# Appendix: Coupling-constant and coordinate-time scaling of the exchange-correlation potential

## 1. Statement and conventions

Units are $\hbar=m=e^2/(4\pi\epsilon)=1$, where $m$ is the electron mass of the system and $\epsilon$ its permittivity. $N$ electrons evolve for $t\ge 0$ under

$$H_\kappa(t)=T+\kappa W+\sum_{i=1}^N v(\mathbf r_i,t),\qquad T=-\tfrac12\sum_i\nabla_i^2,\qquad W=\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|},$$

with coupling $\kappa\ge 0$. For $\gamma,\beta>0$ the scaled density is

$$n_{(\gamma,\beta)}(\mathbf r,t)=\gamma^3\,n(\gamma\mathbf r,\beta t),\qquad n_\gamma\equiv n_{(\gamma,\gamma^2)} .$$

The factor $\gamma^3$ preserves the electron number.

**Initial states.** Let $n_0(\mathbf r)=n(\mathbf r,0)$. The evolution at coupling $\kappa$ starts from the state $\Psi^\kappa[n_0]$ that minimises $\langle T+\kappa W\rangle$ among antisymmetric states of density $n_0$. This minimiser is assumed to exist and to be unique up to a phase. With this choice the potentials below are functionals of the density alone.

**Potentials.** $v^\kappa[n]$ is the potential that produces $n$ from $\Psi^\kappa[n_0]$ at coupling $\kappa$. The Kohn-Sham potential is $v_s[n]=v^0[n]$. With $v_H[n](\mathbf r,t)=\int d^3r'\,n(\mathbf r',t)/|\mathbf r-\mathbf r'|$, the exchange-correlation (xc) potential is defined by

$$v_{xc}^\kappa[n]=v_s[n]-v^\kappa[n]-\kappa\,v_H[n],\qquad v_{xc}\equiv v_{xc}^{1}. \tag{1}$$

A density fixes $v^\kappa$ up to a function of time. That freedom is removed from $v_{xc}^\kappa$ by the condition $v_{xc}^\kappa\to0$ for $|\mathbf r|\to\infty$, which is assumed to be attainable. The exchange potential is the first-order coefficient at fixed density,

$$v_x[n]=\lim_{\kappa\to0^+}\frac{v_{xc}^\kappa[n]}{\kappa}. \tag{2}$$

**Result.** For $\gamma,\kappa>0$,

$$v_{xc}^{\gamma\kappa}[n_\gamma](\mathbf r,t)=\gamma^2\,v_{xc}^{\kappa}[n](\gamma\mathbf r,\gamma^2t). \tag{3}$$

Set $\kappa=1$ and $\gamma=\lambda$, and apply (3) to the density $n_{(1/\lambda,1/\lambda^2)}$. Its scaled partner is $n$ itself, so that

$$v_{xc}^{\lambda}[n](\mathbf r,t)=\lambda^2\,v_{xc}\big[n_{(1/\lambda,1/\lambda^2)}\big](\lambda\mathbf r,\lambda^2t). \tag{4}$$

For exchange,

$$v_x[n_{(\gamma,\gamma^2)}](\mathbf r,t)=\gamma\,v_x[n](\gamma\mathbf r,\gamma^2t). \tag{5}$$

## 2. Two lemmas used by both derivations

Define the unitary dilation $(D_\gamma\Psi)(\mathbf r_1,\dots,\mathbf r_N)=\gamma^{3N/2}\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N)$, with spin variables unchanged. Substituting $\mathbf x_i=\gamma\mathbf r_i$ in matrix elements gives

$$D_\gamma^\dagger TD_\gamma=\gamma^2T,\qquad D_\gamma^\dagger WD_\gamma=\gamma W,\qquad D_\gamma^\dagger\hat n(\mathbf r)D_\gamma=\gamma^3\hat n(\gamma\mathbf r), \tag{6}$$

where $\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$.

**Lemma 1 (initial states).** By (6),

$$\langle D_\gamma\Psi|T+\gamma\kappa W|D_\gamma\Psi\rangle=\gamma^2\langle\Psi|T+\kappa W|\Psi\rangle .$$

$D_\gamma$ maps the states of density $n_0(\mathbf r)$ one-to-one onto those of density $\gamma^3n_0(\gamma\mathbf r)$. The positive factor $\gamma^2$ leaves the order of the energies unchanged, so a minimiser is mapped onto a minimiser. Up to a phase, the initial state for $n_\gamma$ at coupling $\gamma\kappa$ is therefore $D_\gamma\Psi^\kappa[n_0]$. This includes $\kappa=0$.

**Lemma 2 (Hartree potential).** With $\mathbf x'=\gamma\mathbf r'$,

$$v_H[n_\gamma](\mathbf r,t)=\int d^3x'\,\frac{n(\mathbf x',\gamma^2t)}{|\mathbf r-\mathbf x'/\gamma|}=\gamma\,v_H[n](\gamma\mathbf r,\gamma^2t). \tag{7}$$

## 3. First derivation: mapping solutions of the Schrödinger equation

Let $\Psi(t)$ start from $\Psi^\kappa[n_0]$ and solve $i\partial_t\Psi=H_\kappa\Psi$ with $v=v^\kappa[n]$, so that its density is $n$. Define

$$\Psi'(t)=D_\gamma\Psi(\gamma^2t).$$

Its time derivative contains the inner derivative $\gamma^2$:

$$i\partial_t\Psi'(t)=\gamma^2D_\gamma\Big[T+\kappa W+\sum_iv^\kappa[n](\mathbf r_i,\gamma^2t)\Big]\Psi(\gamma^2t).$$

Now move $D_\gamma$ to the right. From (6), $D_\gamma T=\gamma^{-2}TD_\gamma$ and $D_\gamma W=\gamma^{-1}WD_\gamma$. A multiplicative function obeys $D_\gamma f(\mathbf r_i)=f(\gamma\mathbf r_i)D_\gamma$. Hence

$$i\partial_t\Psi'=\Big[T+\gamma\kappa W+\sum_i\gamma^2v^\kappa[n](\gamma\mathbf r_i,\gamma^2t)\Big]\Psi'. \tag{8}$$

The kinetic energy has kept its form, while the coupling has changed from $\kappa$ to $\gamma\kappa$. This fixes the time factor: the derivative must supply the $\gamma^2$ that the kinetic energy loses.

By (6) the density of $\Psi'$ is $\gamma^3n(\gamma\mathbf r,\gamma^2t)=n_\gamma(\mathbf r,t)$. By Lemma 1 its initial state is the one prescribed for $n_\gamma$ at coupling $\gamma\kappa$. The potential in (8) thus produces $n_\gamma$ under the prescribed conditions.

The Runge-Gross theorem states that, for a given initial state and interaction, two potentials that are Taylor-expandable about $t=0$ and produce the same density differ by a function of time, provided the surface integrals in its proof vanish. Under these conditions

$$v^{\gamma\kappa}[n_\gamma](\mathbf r,t)=\gamma^2v^\kappa[n](\gamma\mathbf r,\gamma^2t)+c_\kappa(t). \tag{9}$$

For $\kappa=0$ the same equation reads

$$v_s[n_\gamma](\mathbf r,t)=\gamma^2v_s[n](\gamma\mathbf r,\gamma^2t)+c_0(t). \tag{10}$$

Insert (7), (9) and (10) into definition (1), taken at coupling $\gamma\kappa$ and density $n_\gamma$. The Hartree term is $\gamma\kappa\,v_H[n_\gamma]=\gamma^2\kappa\,v_H[n](\gamma\mathbf r,\gamma^2t)$, so all three terms carry $\gamma^2$:

$$v_{xc}^{\gamma\kappa}[n_\gamma](\mathbf r,t)=\gamma^2\big\{v_s[n]-v^\kappa[n]-\kappa v_H[n]\big\}(\gamma\mathbf r,\gamma^2t)+c_0(t)-c_\kappa(t).$$

The braces are $v_{xc}^\kappa[n]$. Both xc potentials vanish at infinity, hence $c_0-c_\kappa=0$. This is (3), and (4) follows as shown in Section 1.

For exchange, divide (3) by $\gamma\kappa$:

$$\frac{v_{xc}^{\gamma\kappa}[n_\gamma](\mathbf r,t)}{\gamma\kappa}=\gamma\,\frac{v_{xc}^\kappa[n](\gamma\mathbf r,\gamma^2t)}{\kappa}.$$

As $\kappa\to0^+$ at fixed $\gamma$, the coupling $\gamma\kappa$ also tends to zero. By (2) the left side tends to $v_x[n_\gamma](\mathbf r,t)$ and the right side to $\gamma v_x[n](\gamma\mathbf r,\gamma^2t)$. This is (5).

## 4. Second derivation: recursion from local force balance

This route constructs the potential from the density, one time derivative at a time. It uses neither a mapped solution at later times nor the Runge-Gross theorem.

**Force balance.** The density operator commutes with $W$ and with the potential. Two applications of the Heisenberg equation therefore give $\partial_t^2n=-\langle[H_\kappa,[T,\hat n]]\rangle$. To evaluate the part due to $v$, replace $\hat n$ by $F=\sum_if(\mathbf r_i)$ with a smooth test function $f$ of compact support. Then

$$[T,F]=-\sum_i\big(\tfrac12\nabla^2f+\nabla f\cdot\nabla\big)_i,\qquad-\Big[\sum_iv(\mathbf r_i,t),[T,F]\Big]=-\sum_i(\nabla f\cdot\nabla v)_i .$$

The expectation value is $-\int n\,\nabla f\cdot\nabla v\,d^3r=\int f\,\nabla\cdot(n\nabla v)\,d^3r$. Since $f$ is arbitrary,

$$\partial_t^2n=\nabla\cdot(n\nabla v)+\langle\hat q_\kappa\rangle,\qquad\hat q_\kappa(\mathbf r)=-[T+\kappa W,[T,\hat n(\mathbf r)]]. \tag{11}$$

**Recursion.** A superscript $(k)$ denotes the $k$-th time derivative at $t=0^+$. Differentiating (11) $k$ times and isolating the highest derivative of $v$ gives

$$\nabla\cdot\big(n_0\nabla v^{(k)}\big)=n^{(k+2)}-q_\kappa^{(k)}-\sum_{j=0}^{k-1}\binom kj\nabla\cdot\big(n^{(k-j)}\nabla v^{(j)}\big). \tag{12}$$

Here $q_\kappa^{(k)}$ is the expectation value of $Q_k$ at $t=0$ in the initial state, with

$$Q_0=\hat q_\kappa,\qquad Q_{k+1}=i[H_\kappa(t),Q_k]+\partial_tQ_k. \tag{13}$$

At $t=0$ the operator $Q_k$ contains $v^{(j)}$ with $j\le k-1$. The right side of (12) is thus known once the lower coefficients are known.

Equation (12) fixes $v^{(k)}$ up to a constant. If $u$ is the difference of two solutions, then $\nabla\cdot(n_0\nabla u)=0$. Multiplying by $u$ and integrating by parts, with a vanishing surface term, gives $\int n_0|\nabla u|^2d^3r=0$. For $n_0>0$ almost everywhere, $u$ is constant.

**Scaling of the recursion.** Let primes mark the problem with density $n'=n_\gamma$ and coupling $\gamma\kappa$. The claim is that, up to a constant,

$$v'^{(k)}(\mathbf r)=\gamma^{2k+2}\,v^{(k)}(\gamma\mathbf r). \tag{14}$$

The ingredients of (12) scale as follows.

- From the definition of $n_\gamma$, $n'^{(k)}(\mathbf r)=\gamma^{2k+3}n^{(k)}(\gamma\mathbf r)$.
- From (6), the inner commutator of $\hat q$ acquires $\gamma^2\gamma^3$. The outer operator becomes $\gamma^2T+(\gamma\kappa)\gamma W=\gamma^2(T+\kappa W)$. Hence $D_\gamma^\dagger\hat q_{\gamma\kappa}(\mathbf r)D_\gamma=\gamma^7\hat q_\kappa(\gamma\mathbf r)$.

Assume (14) for all $j<k$; for $k=0$ nothing is assumed. Replace both potentials by their Taylor polynomials of degree $k-1$ in time (by zero for $k=0$), which leaves $Q_k$ at $t=0$ unchanged. Since $D_\gamma^\dagger f(\mathbf r_i)D_\gamma=f(\mathbf r_i/\gamma)$, the Hamiltonians then obey $D_\gamma^\dagger H'(t)D_\gamma=\gamma^2H(\gamma^2t)$, up to functions of time that drop out of commutators. Each step of (13) multiplies by a further $\gamma^2$, through the commutator and through $\partial_t$ alike:

$$D_\gamma^\dagger Q'_k(\mathbf r)D_\gamma\big|_{t=0}=\gamma^{2k+7}\,Q_k(\gamma\mathbf r)\big|_{t=0}.$$

With the initial state of Lemma 1, $q'^{(k)}(\mathbf r)=\gamma^{2k+7}q_\kappa^{(k)}(\gamma\mathbf r)$.

The other terms carry the same power. The density derivative $n'^{(k+2)}$ has exponent $2(k+2)+3=2k+7$. A product $\nabla\cdot(n'^{(k-j)}\nabla v'^{(j)})$ has exponent

$$[2(k-j)+3]+[2j+2]+2=2k+7,$$

where the final 2 comes from the two spatial derivatives. If $v'^{(k)}$ is given the form (14), the left side of the primed equation (12) has this exponent as well. The primed equation is then $\gamma^{2k+7}$ times the unprimed one at the point $\gamma\mathbf r$, so (14) solves it. Since the solution is unique up to a constant, the induction is complete.

**Assembly.** Equation (14) holds for coupling $\kappa$ and for the Kohn-Sham problem $\kappa=0$. By (7), the derivatives of the Hartree potential satisfy $v_H^{(k)}[n_\gamma](\mathbf r)=\gamma^{2k+1}v_H^{(k)}[n](\gamma\mathbf r)$, and the prefactor $\gamma\kappa$ supplies the missing power. Definition (1), with its condition at infinity, gives

$$v_{xc}^{\gamma\kappa,(k)}[n_\gamma](\mathbf r)=\gamma^{2k+2}\,v_{xc}^{\kappa,(k)}[n](\gamma\mathbf r). \tag{15}$$

Multiply by $t^k/k!$ and sum. Since $\gamma^{2k}t^k=(\gamma^2t)^k$, the sum is (3) within the radius of convergence, and (4) follows.

For exchange, take the right derivative of (15) with respect to $\kappa$ at $\kappa=0$. The chain rule gives a factor $\gamma$ on the left:

$$\gamma\,v_x^{(k)}[n_\gamma](\mathbf r)=\gamma^{2k+2}\,v_x^{(k)}[n](\gamma\mathbf r).$$

Division by $\gamma$ and summation of the Taylor series yield (5).

## 5. What each route assumes

**Both routes** use a kinetic energy of degree $-2$ and an interaction of degree $-1$ in the coordinates. They assume unique constrained minimisers as initial states, and that $n$ is produced at the couplings compared. For exchange these couplings include an interval $0\le\kappa\le\kappa_0$.

**The first route** takes the uniqueness of the potential from the Runge-Gross theorem, with its conditions. It does not assume that $n_\gamma$ can be produced at coupling $\gamma\kappa$: equation (8) constructs the potential that does so. For exchange it requires the limit (2) at each point and time.

The first route also covers other initial states. If $\Psi_0$ and $\Phi_0$ are the interacting and Kohn-Sham initial states, the same steps give

$$v_{xc}^{\gamma\kappa}[n_\gamma;D_\gamma\Psi_0,D_\gamma\Phi_0](\mathbf r,t)=\gamma^2v_{xc}^\kappa[n;\Psi_0,\Phi_0](\gamma\mathbf r,\gamma^2t).$$

**The second route** proves the uniqueness it needs from (12). In exchange it assumes that density and potentials equal their Taylor series in time, that all expectation values $q_\kappa^{(k)}$ are finite, that $n_0>0$ almost everywhere, and that the surface terms vanish. It also assumes that $n_\gamma$ is produced at coupling $\gamma\kappa$. For exchange, every Taylor coefficient must have a right derivative at $\kappa=0$, and the resulting series must represent $v_x$.

## 6. Check with adiabatic local exchange

The spin-unpolarised uniform electron gas has exchange energy density $-\tfrac34(3/\pi)^{1/3}n^{4/3}$. Its derivative, evaluated at the instantaneous local density, is the exchange potential of the adiabatic local density approximation (ALDA):

$$v_x^{\rm ALDA}[n](\mathbf r,t)=-\Big(\frac{3}{\pi}\,n(\mathbf r,t)\Big)^{1/3}. \tag{16}$$

The cube root turns $\gamma^3$ into $\gamma$, so that

$$v_x^{\rm ALDA}[n_{(\gamma,\beta)}](\mathbf r,t)=\gamma\,v_x^{\rm ALDA}[n](\gamma\mathbf r,\beta t).$$

With $\beta=\gamma^2$ this is (5). Equation (4) is also satisfied: its right side becomes $\lambda^2\lambda^{-1}v_x^{\rm ALDA}[n](\mathbf r,t)$, the exchange potential at coupling $\lambda$.

For a local adiabatic form $v_{xc}=F(n)$ with correlation, (4) gives $v_{xc}^\lambda=\lambda^2F(n/\lambda^3)$. If the correlation part of $F$ divided by $n^{1/3}$ vanishes as $n\to\infty$, then $\lambda F(n/\lambda^3)$ tends to (16) as $\lambda\to0^+$.

**The time factor.** The ALDA identity holds for every $\beta$, so it tests the factor $\gamma$ and leaves $\beta$ open. The Kohn-Sham relation (10) tests $\beta$. Consider two electrons of opposite spin in one orbital, with density

$$n=\frac{2}{\pi^{3/2}s^3}\,e^{-r^2/s^2},\qquad s(t)=\ell\sqrt{1+t^2/\tau^2}.$$

The orbital $\varphi\propto s^{-3/2}\exp[-r^2/(2s^2)+ir^2\dot s/(2s)-i\theta]$ with $\dot\theta=3/(2s^2)$ has this density. Inserted into the one-particle Schrödinger equation, it requires

$$v_s=\tfrac12\Omega^2r^2,\qquad\Omega^2=\frac1{s^4}-\frac{\ddot s}{s}=\frac{\ell^{-4}-\tau^{-2}}{(1+t^2/\tau^2)^2}. \tag{17}$$

For $n_{(\gamma,\beta)}$ the width is $s(\beta t)/\gamma$, and the numerator becomes $\gamma^4\ell^{-4}-\beta^2\tau^{-2}$. It equals the required $\gamma^4(\ell^{-4}-\tau^{-2})$ for positive $\beta$ if and only if $\beta=\gamma^2$.

**Numbers for a model semiconductor quantum dot.** The assumed parameters are an effective mass of 0.1 electron masses, a relative permittivity of 10, $\ell=$ 10 nm and $\tau=$ 0.2 ps. In SI units (16) acquires the factor $e^2/(4\pi\epsilon_0\epsilon_r)$, and $\ell^{-4}$ in (17) becomes $\hbar^2/(m^2\ell^4)$. The scale factor is $\gamma=$ 2. The original dot is evaluated at $t=\tau$ and the scaled dot at $t=\tau/\gamma^2$, both at the centre.

| Quantity | Original dot | Scaled dot |
|---|---|---|
| Time (ps) | 0.200 | 0.0500 |
| Width $s$ (nm) | 14.1 | 7.07 |
| Central density (cm⁻³) | 1.27 × 10¹⁷ | 1.02 × 10¹⁸ |
| ALDA exchange potential (meV) | −7.13 | −14.3 |
| $\hbar\Omega$ (meV) | 3.44 | 13.7 |

The exchange potential is multiplied by $\gamma$, as (5) requires. The oscillator energy $\hbar\Omega$ is multiplied by $\gamma^2$, as (10) requires.

The scaled dot starts with an oscillator energy $\gamma^2$ times that of the original dot and falls to half its initial value in a time shorter by the same factor, so that the two curves cross at 0.100 ps. Plotted is $\hbar\Omega$ from (17) against time for both dots, with $\gamma=$ 2, an effective mass of 0.1 electron masses, $\ell=$ 10 nm and $\tau=$ 0.2 ps.

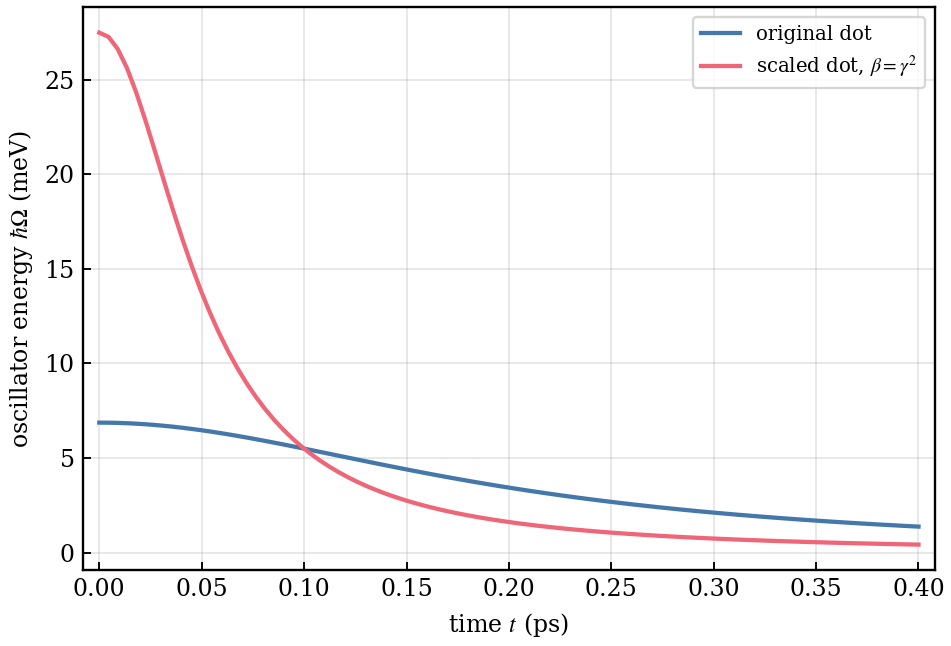

